# Contact transformation of an anharmonic Si–H stretch: a factor of 3! and a factor of 4!

## The model

**Lecturer:** We treat one Si–H bond on hydrogen-terminated Si(111) as a single oscillator. The silicon substrate is held rigid and the coupling to other bonds is left out. Let $x$ be the stretch from equilibrium, $\mu$ the hydrogen mass and $\Omega$ the harmonic angular frequency. The dimensionless coordinate and momentum are

$$q=x\sqrt{\mu\Omega/\hbar},\qquad p=p_x/\sqrt{\hbar\mu\Omega},\qquad [q,p]=i.$$

All energies are divided by $hc$ and given in cm$^{-1}$, so $\omega=\Omega/(2\pi c)$. The Hamiltonian is

$$H=\frac{\omega}{2}(p^2+q^2)+k_3q^3+k_4q^4 .$$

**Student:** Where do $k_3$ and $k_4$ come from?

**Lecturer:** From a Morse potential, expanded to fourth order:

$$V(q)=D\,(1-e^{-\alpha q})^2,\qquad \alpha=\sqrt{\omega/(2D)} .$$

This $\alpha$ makes $V''(0)=2D\alpha^2=\omega$, as the harmonic part of $H$ requires. I assume $\omega$ = 2200 cm$^{-1}$ and $D$ = 30000 cm$^{-1}$, which gives $\alpha$ = 0.191. Both are parameters of the model, so every number below belongs to the model.

## A wrong attempt

*The calculation in this section is wrong. Its lines are labelled so that the fault can be located.*

**Student:** I computed the level spacing from $v=0$ to $v=1$.

**W1.** The derivatives of the potential at $q=0$ are

$$\phi_3=V'''(0)=-6D\alpha^3,\qquad \phi_4=V''''(0)=14D\alpha^4,$$

that is, $\phi_3$ = -1263.8 cm$^{-1}$ and $\phi_4$ = 564.7 cm$^{-1}$.

**W2.** These are the cubic and quartic constants of the potential, so $k_3=\phi_3$ and $k_4=\phi_4$.

**W3.** Two contact transformations give, with $n=v+\tfrac12$,

$$E_v=\omega n+Xn^2+C,$$
$$X=\frac32k_4-\frac{15}{4}\frac{k_3^2}{\omega},\qquad C=\frac38k_4-\frac7{16}\frac{k_3^2}{\omega}.$$

**W4.** Inserting W2 gives $X$ = -1875.5 cm$^{-1}$ and $C$ = -105.9 cm$^{-1}$. The spacing is $E_1-E_0=\omega+2X$ = -1551.0 cm$^{-1}$.

## The symptom

**Lecturer:** What are your two levels separately?

**Student:** $E_0$ = 525.2 cm$^{-1}$ and $E_1$ = -1025.8 cm$^{-1}$. The second is negative, but energy has an arbitrary zero.

**Lecturer:** The zero has been fixed here. The Morse potential is a square times $D>0$, so $V(q)\ge0$, and $p^2$ has no negative expectation value. Every eigenvalue is therefore at least zero, and your $E_1$ cannot be a level of this potential.

**Student:** That doesn't convict my arithmetic. The formula in W3 is cut off at second order. Perhaps the bond is too anharmonic for it.

**Lecturer:** A negative level cannot separate those two explanations, so we need a test that can. The bound levels of the Morse potential are known in closed form:

$$E_v=\omega n-\frac{\omega\alpha^2}{2}n^2,\qquad n<\frac1{\alpha^2}.$$

Now make $\alpha$ small at fixed $\omega$. The cubic term of the potential is proportional to $\alpha$ and the quartic term to $\alpha^2$. A correct second-order formula must then reproduce the $\alpha^2$ term of the levels. Truncation can spoil only higher powers of $\alpha$.

**Student:** With $D=\omega/(2\alpha^2)$ my derivatives become $\phi_3=-3\omega\alpha$ and $\phi_4=7\omega\alpha^2$. Then

$$X_{\text{wrong}}=\frac{21}{2}\omega\alpha^2-\frac{135}{4}\omega\alpha^2=-\frac{93}{4}\omega\alpha^2 .$$

The Morse levels require $-\tfrac12\omega\alpha^2$.

**Lecturer:** The ratio of the two is 46.5, and $\alpha$ has dropped out of it. Weakening the anharmonicity leaves the ratio unchanged, so truncation is not the explanation. A numerical factor is wrong at second order.

## The faulty line

**Student:** Then either the formula in W3 is wrong or what I put into it is.

**Lecturer:** Test the input first, because that needs no quantum mechanics. Compute the potential energy at $q$ = 0.5 with your constants.

**Student:** The polynomial $\tfrac{\omega}{2}q^2+\phi_3q^3+\phi_4q^4$ gives 152.3 cm$^{-1}$. The Morse function itself gives 250.1 cm$^{-1}$.

**Lecturer:** So the polynomial is not the expansion of your potential. Taylor's theorem reads

$$V(q)=\frac{\omega}{2!}q^2+\frac{\phi_3}{3!}q^3+\frac{\phi_4}{4!}q^4+\dots$$

Comparison with $H$ gives

$$k_3=\frac{\phi_3}{6},\qquad k_4=\frac{\phi_4}{24}.$$

W2 is the faulty line. It identifies a derivative with a polynomial coefficient.

**Student:** But I used $\omega$ for the second derivative and nothing went wrong there.

**Lecturer:** Because $H$ displays the $1/2!$ in front of $\omega q^2$. The corresponding $1/3!$ and $1/4!$ are hidden inside $k_3$ and $k_4$. With the factorials restored, $k_3$ = -210.6 cm$^{-1}$ and $k_4$ = 23.5 cm$^{-1}$, and the polynomial at the same $q$ gives 250.1 cm$^{-1}$.

Which of the two polynomials follows the Morse potential away from this one value of $q$? The plot shows both of them and the Morse function against $q$, with $\omega$ = 2200 cm$^{-1}$ and $D$ = 30000 cm$^{-1}$ held fixed. With $k_3$ and $k_4$ the polynomial nearly coincides with the Morse curve over the whole range shown, whereas with $\phi_3$ and $\phi_4$ in their place it runs too high at negative $q$ and too low at positive $q$.

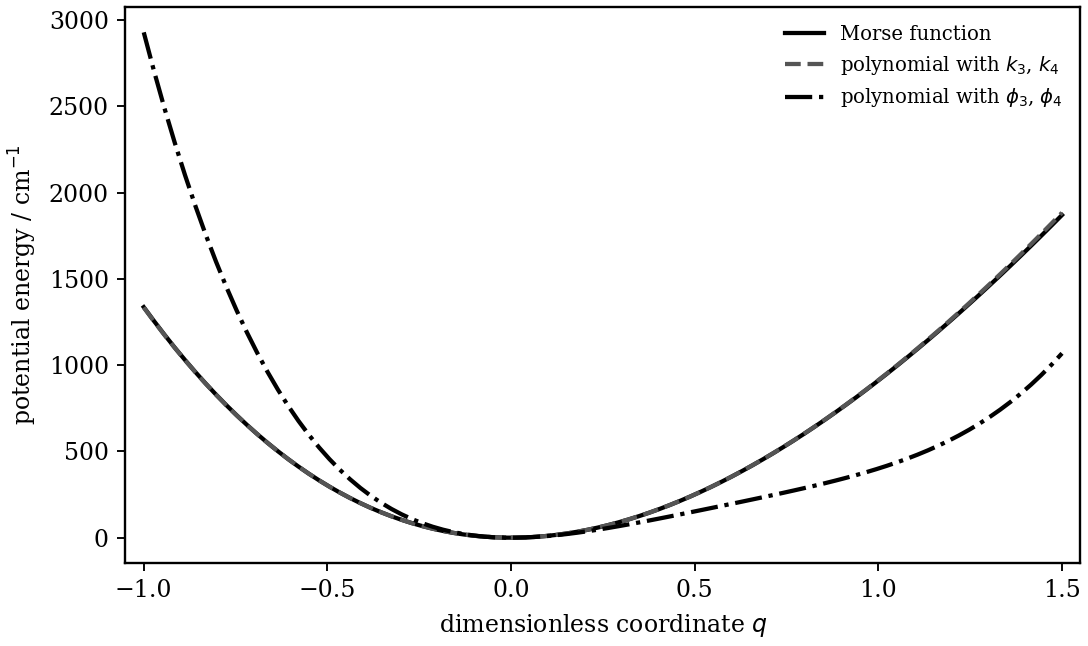

**Student:** Couldn't I keep the derivatives and divide the final anharmonicity by one common factor?

**Lecturer:** Not in general. The quartic constant enters linearly and brings a factor 24. The cubic constant enters squared and brings $6^2=36$. The two factors differ, so the slip changes the balance of the two contributions as well as their size. Dividing by 46.5 repairs $X$ here because the Morse potential ties $\phi_4$ to $\phi_3^2$: both are proportional to $\alpha^2$ at fixed $\omega$.

## The mended derivation

**Student:** I now accept the input. I still want to see that W3 belongs to $k_3$ and $k_4$, not to $\phi_3$ and $\phi_4$.

**Lecturer:** Then we derive it from $H$ as written. Introduce a counting parameter $\lambda$, set to 1 at the end:

$$H=H_0+\lambda k_3q^3+\lambda^2k_4q^4,\qquad H_0=\frac{\omega}{2}(p^2+q^2).$$

We keep terms through $\lambda^2$. A contact transformation is a unitary transformation $e^{i\lambda S}He^{-i\lambda S}$ with Hermitian $S$, so it preserves the eigenvalues. Its expansion is

$$H_0+\lambda\big(k_3q^3+i[S,H_0]\big)+\lambda^2\Big(k_4q^4+i[S,k_3q^3]-\frac12[S,[S,H_0]]\Big)+\dots$$

### First transformation: remove the cubic term

**Student:** So you choose $S$ such that $i[S,H_0]=-k_3q^3$. How do you find it?

**Lecturer:** From the commutators $i[q,H_0]=-\omega p$ and $i[p,H_0]=\omega q$. Applying the product rule, and keeping the order of the factors, gives

$$i[qpq,H_0]=\omega(q^3-2pqp),\qquad i[p^3,H_0]=3\omega\,pqp .$$

Both use $p^2q+qp^2=2pqp$, which follows from $[q,p]=i$. To cancel $pqp$ and leave $-k_3q^3$, take

$$S=-\frac{k_3}{\omega}\Big(qpq+\frac23p^3\Big).$$

**Student:** The cubic term is gone, so its effect on the energy should be gone too.

**Lecturer:** It has moved to second order. The choice of $S$ means $[S,H_0]=ik_3q^3$, hence

$$-\frac12[S,[S,H_0]]=-\frac i2[S,k_3q^3].$$

This removes half of the term $i[S,k_3q^3]$. The second-order operator is

$$G=k_4q^4+\frac i2[S,k_3q^3].$$

**Student:** Then the remaining commutator must supply the $k_3^2$.

**Lecturer:** It does. With $[p,q^3]=-3iq^2$,

$$[qpq,q^3]=-3iq^4,\qquad [p^3,q^3]=-3i(p^2q^2+pq^2p+q^2p^2).$$

Reordering gives $p^2q^2+q^2p^2=2pq^2p-2$. Therefore

$$G=k_4q^4-\frac{k_3^2}{\omega}\Big(\frac32q^4+3pq^2p-2\Big).$$

### Second transformation: remove the off-diagonal part

**Student:** $G$ is not a function of $H_0$. It still connects different $v$.

**Lecturer:** That is the task of the second transformation, $e^{i\lambda^2S_2}$. At order $\lambda^2$ it adds $i[S_2,H_0]$, whose matrix elements between eigenstates of $H_0$ are

$$\langle m|i[S_2,H_0]|v\rangle=i\omega(v-m)\langle m|S_2|v\rangle .$$

For $m\ne v$ we choose

$$\langle m|S_2|v\rangle=\frac{i\,\langle m|G|v\rangle}{\omega(v-m)},$$

which is Hermitian and cancels $\langle m|G|v\rangle$. For $m=v$ the added element is zero, so the diagonal part of $G$ survives unchanged.

**Student:** So the energy correction is $\langle v|G|v\rangle$, and I need two expectation values.

**Lecturer:** Use $q=(a+a^\dagger)/\sqrt2$ and $p=(a-a^\dagger)/(i\sqrt2)$, with $[a,a^\dagger]=1$. The first is

$$\langle q^4\rangle=\frac34(2v^2+2v+1)=\frac32n^2+\frac38 .$$

For the second, note that $\langle pq^2p\rangle$ is the squared norm of $qp|v\rangle$, and

$$qp=\frac1{2i}\big(a^2-a^{\dagger2}-1\big).$$

The three terms lead to three orthogonal states, so

$$\langle pq^2p\rangle=\frac14\big[v(v-1)+(v+1)(v+2)+1\big]=\frac12n^2+\frac58 .$$

**Student:** Then the bracket multiplying $-k_3^2/\omega$ has the expectation value

$$\frac32\Big(\frac32n^2+\frac38\Big)+3\Big(\frac12n^2+\frac58\Big)-2=\frac{15}{4}n^2+\frac7{16}.$$

**Lecturer:** Adding the quartic part gives, through second order in $\lambda$,

$$\boxed{E_v=\omega n+\Big(\frac32k_4-\frac{15}4\frac{k_3^2}{\omega}\Big)n^2+\frac38k_4-\frac7{16}\frac{k_3^2}{\omega}},\qquad n=v+\frac12 .$$

The constants here are the coefficients of $q^3$ and $q^4$, because those are what entered the commutators. W3 was right, and W2 fed it the wrong quantities.

**Student:** Suppose I prefer derivatives. Is there a version for them?

**Lecturer:** Substitute $k_3=\phi_3/6$ and $k_4=\phi_4/24$ into the boxed result:

$$E_v=\omega n+\Big(\frac{\phi_4}{16}-\frac{5\phi_3^2}{48\,\omega}\Big)n^2+\frac{\phi_4}{64}-\frac{7\phi_3^2}{576\,\omega}.$$

Either convention works if the constants and the formula share it.

### The Morse test

**Student:** The wrong version failed the Morse test. Show me that this one passes.

**Lecturer:** Expanding the potential gives

$$k_3=-\frac{\omega\alpha}{2},\qquad k_4=\frac{7\omega\alpha^2}{24}.$$

The coefficient of $n^2$ is then

$$X=\frac7{16}\omega\alpha^2-\frac{15}{16}\omega\alpha^2=-\frac12\omega\alpha^2=-\frac{\omega^2}{4D},$$

and the constant is

$$C=\frac7{64}\omega\alpha^2-\frac7{64}\omega\alpha^2=0 .$$

These are the coefficients in the closed-form levels, so the second-order result equals the Morse energy for every bound $v$.

**Student:** But $H$ stops at $q^4$, and the Morse potential does not. How can a truncated potential give the full answer?

**Lecturer:** The equality concerns the second-order formula, not the eigenvalues of the quartic Hamiltonian. The Morse terms in $q^5$ and beyond carry $\alpha^3$ and higher powers, so they cannot contribute at order $\alpha^2$. The closed-form levels contain no power of $\alpha$ above the second. For the complete Morse potential, the higher-order corrections therefore cancel at each order.

## The size of the error

**Student:** Put the corrected constants into the Si–H model.

**Lecturer:** They give $X$ = -40.3 cm$^{-1}$. The levels are $E_0$ = 1089.9 cm$^{-1}$ and $E_1$ = 3209.2 cm$^{-1}$, both positive. Their spacing is

$$E_1-E_0=\omega+2X=\omega-\omega\alpha^2,$$

which is 2119.3 cm$^{-1}$.

**Student:** I had -1551.0 cm$^{-1}$, so my error is -3670.3 cm$^{-1}$.

**Lecturer:** In symbols, wrong minus right is

$$2(X_{\text{wrong}}-X)=-\frac{91}{2}\omega\alpha^2 .$$

In this model its magnitude exceeds the harmonic wavenumber $\omega$, which is why your spacing changed sign.

**Student:** What if I had mixed up only one of the two constants? Would a negative spacing still have warned me?

**Lecturer:** Compare all four combinations in the same model:

| Inserted for $k_3$ | Inserted for $k_4$ | $X$ / cm$^{-1}$ | $E_1-E_0$ / cm$^{-1}$ |
|---|---|---:|---:|
| $\phi_3/6$ | $\phi_4/24$ | -40.3 | 2119.3 |
| $\phi_3$ | $\phi_4/24$ | -2687.2 | -3174.4 |
| $\phi_3/6$ | $\phi_4$ | 771.4 | 3742.8 |
| $\phi_3$ | $\phi_4$ | -1875.5 | -1551.0 |

**Student:** The third row has a positive spacing. The sign of the spacing alone would have let that one through.

**Lecturer:** The sign of $X$ catches it. The Morse levels have $X=-\omega^2/(4D)<0$, so their spacing lies below $\omega$, whereas the third row puts it above. Comparing $X$ with $-\omega^2/(4D)$ exposes all three wrong rows.

**Student:** So my corrected line W2 is $k_3=\phi_3/3!$ and $k_4=\phi_4/4!$, and the model's spacing is 2119.3 cm$^{-1}$.